# Margin comments on path-cut duality: the AOI22 gate

**1. "Take the dual": which dual?**
Let the NMOS pull-down graph be connected, and let it stay planar when a return edge joins its terminals, output and ground. Draw the dual of this enlarged graph, then delete the dual of the return edge; the ends of that deleted edge are the terminals of the pull-up. Each remaining dual edge is a PMOS device with the same input as its NMOS partner. Inputs sit at the rails, so exactly one partner conducts.

**2. "Hence exactly one network conducts": why?**
Suppose no NMOS path conducts. The nodes reachable from the output through conducting devices exclude ground, so the edges leaving this set are the return edge and non-conducting devices. This cut is a disjoint union of minimal cuts, one of which contains the return edge. Planar duality turns that minimal cut into a cycle; deleting the return edge's dual leaves a conducting PMOS path. Conversely, a conducting PMOS path marks a cut of non-conducting NMOS devices, which blocks every pull-down path.

For AOI22, the pull-down is (A series B) parallel (C series D). The pull-up is (A parallel B) series (C parallel D), and $Y=\overline{AB+CD}$.

**3. What replaces "open" and "closed"?**
Model each NMOS device as a fixed resistance, $R_{on}$ or $R_{off}$, and each PMOS device as $\rho R_{on}$ or $\rho R_{off}$. One capacitor $C$ loads the output to ground. The data $V_{DD},R_{on},R_{off},\rho,C,t$ involve three independent dimensions, leaving three groups:

$$\varepsilon=\frac{R_{on}}{R_{off}},\qquad \rho,\qquad \frac{t}{R_{on}C}.$$

In the steady state the last one drops out.

Partners satisfy $n_ip_i=\rho R_{on}R_{off}$ in either input state. Therefore

$$R_P=\rho R_{on}R_{off}\left(\frac1{n_A+n_B}+\frac1{n_C+n_D}\right)=\frac{\rho R_{on}R_{off}}{R_N}.$$

Duality thus survives finite leakage as a constant product $R_NR_P$. The output fraction is $y=R_N/(R_N+R_P)$, which rises with $R_N$.

**4. Which inputs are worst?**
Take $\varepsilon<1$. Turning an NMOS device on lowers $R_N$. The worst low output therefore has one conducting branch and no other device on, as in state L: A and B high, C and D low. The worst high output has one device on per branch, as in state H: A and C high, B and D low. Their NMOS resistances are $2R_{on}/(1+\varepsilon)$ and $(R_{on}+R_{off})/2$. With $u=(1+\varepsilon)^2/(4\varepsilon)$,

$$y_L=\frac1{1+\rho u},\qquad y_H=\frac{u}{u+\rho}.$$

**5. Small and large $\varepsilon$**
For $\varepsilon\to0$ at fixed $\rho$,

$$y_L=\frac{4\varepsilon}{\rho}\left[1-\left(2+\frac4\rho\right)\varepsilon+\dots\right],\quad 1-y_H=4\rho\varepsilon\left[1-(2+4\rho)\varepsilon+\dots\right].$$

The separation is

$$y_H-y_L=\frac{\rho(u^2-1)}{(u+\rho)(1+\rho u)}.$$

It closes at $\varepsilon=1$ for every $\rho$, as $\rho(1-\varepsilon)^2/[2(1+\rho)^2]$ to leading order. For $\varepsilon\gg1$ the labels "on" and "off" are reversed: all inputs high give $y\simeq1-\rho/\varepsilon$, and all inputs low give $y\simeq1/(\rho\varepsilon)$.

**6. Small and large $\rho$**
At fixed $u>1$:

| Regime | Leading result |
|---|---|
| $\rho\ll1/u$ | $y_L\simeq1-\rho u$: low output lost |
| $\rho\gg1/u$ | $y_L\simeq1/(\rho u)-1/(\rho u)^2$ |
| $\rho\ll u$ | $y_H\simeq1-\rho/u$ |
| $\rho\gg u$ | $y_H\simeq u/\rho-(u/\rho)^2$: high output lost |

Both outputs lie on their proper sides of $V_{DD}/2$ when $1/u<\rho<u$. With $m=\max(\rho,1/\rho)$, this requires

$$\varepsilon<\varepsilon_c=(\sqrt m-\sqrt{m-1})^2.$$

For large $m$, $\varepsilon_c\simeq(1+1/2m)/(4m)$; near $m=1$, $\varepsilon_c\simeq1-2\sqrt{m-1}$.

**7. "No supply short": how much current?**
The supply current is $V_{DD}/(R_N+R_P)$. To first correction,

$$I_L\simeq\frac{2V_{DD}}{\rho R_{off}}\left[1-\left(1+\frac4\rho\right)\varepsilon\right],\quad I_H\simeq\frac{2V_{DD}}{R_{off}}[1-(1+4\rho)\varepsilon].$$

Both vanish as $R_{off}\to\infty$ at fixed $R_{on}$ and $\rho$.

**8. "Steady": after how long?**
Switch to state L with the output initially at $V_{DD}$. Then

$$\frac{V(t)}{V_{DD}}=y_L+(1-y_L)e^{-t/\tau},\qquad \tau=C\frac{R_NR_P}{R_N+R_P}\simeq2R_{on}C.$$

For $t\ll\tau$ this is $1-(1-y_L)(t/\tau-t^2/2\tau^2)$; for $t\gg\tau$ it tends to $y_L$. If $\rho u>1$, the transient equals the leakage offset at $t_*=\tau\ln(\rho u)$.

**9. Numbers for a model AOI22**
Take $V_{DD}=$ 0.8 V and assumed values $R_{on}=$ 10000 Ω, $R_{off}=$ 10¹⁰ Ω, $\rho=$ 2 and $C=$ 2 × 10⁻¹⁵ F. Then $\varepsilon=$ 1.00 × 10⁻⁶.

| Quantity | Value |
|---|---|
| Low-output offset, state L | 1.60 × 10⁻⁶ V |
| High-output deficit, state H | 6.40 × 10⁻⁶ V |
| Supply current, state L | 8.00 × 10⁻¹¹ A |
| Supply current, state H | 1.60 × 10⁻¹⁰ A |
| Half-supply crossover $\varepsilon_c$ | 0.172 |
| Allowed $\rho$ | 4.00 × 10⁻⁶ to 2.50 × 10⁵ |
| Time constant $\tau$, state L | 4.00 × 10⁻¹¹ s |
| Transient–leakage crossover $t_*$ | 5.25 × 10⁻¹⁰ s |

The model's $\varepsilon$ lies below $\varepsilon_c$, so both worst-case outputs are on their proper sides of half supply.

How far can $\varepsilon$ rise before a worst-case output crosses half supply? The plot shows $y_L$ and $y_H$ against $\varepsilon$ at fixed $\rho=$ 2. The high output fails first, falling through half supply at $\varepsilon_c=$ 0.172, while the low output stays below half supply all the way to $\varepsilon=1$, where the two meet.

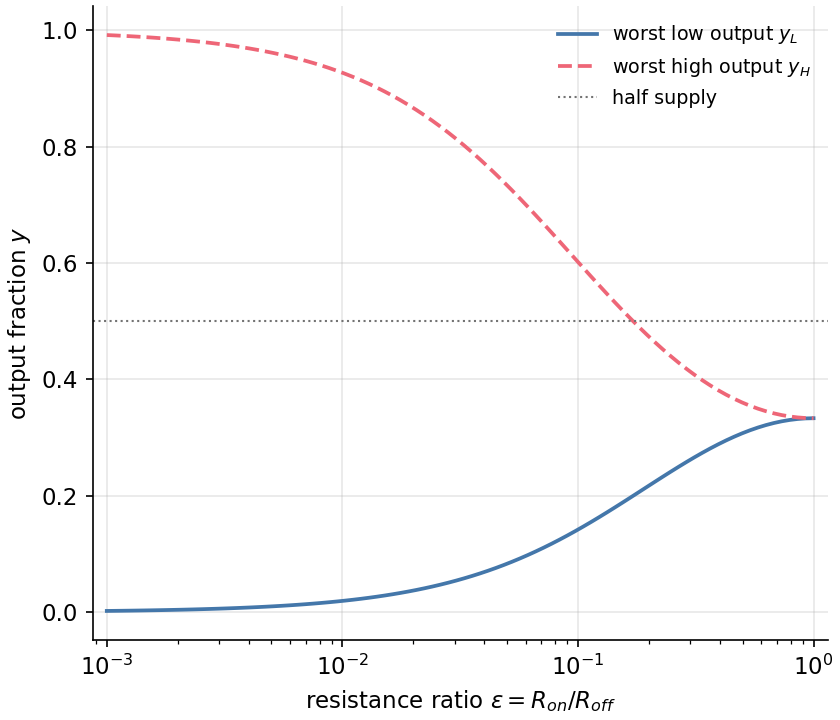

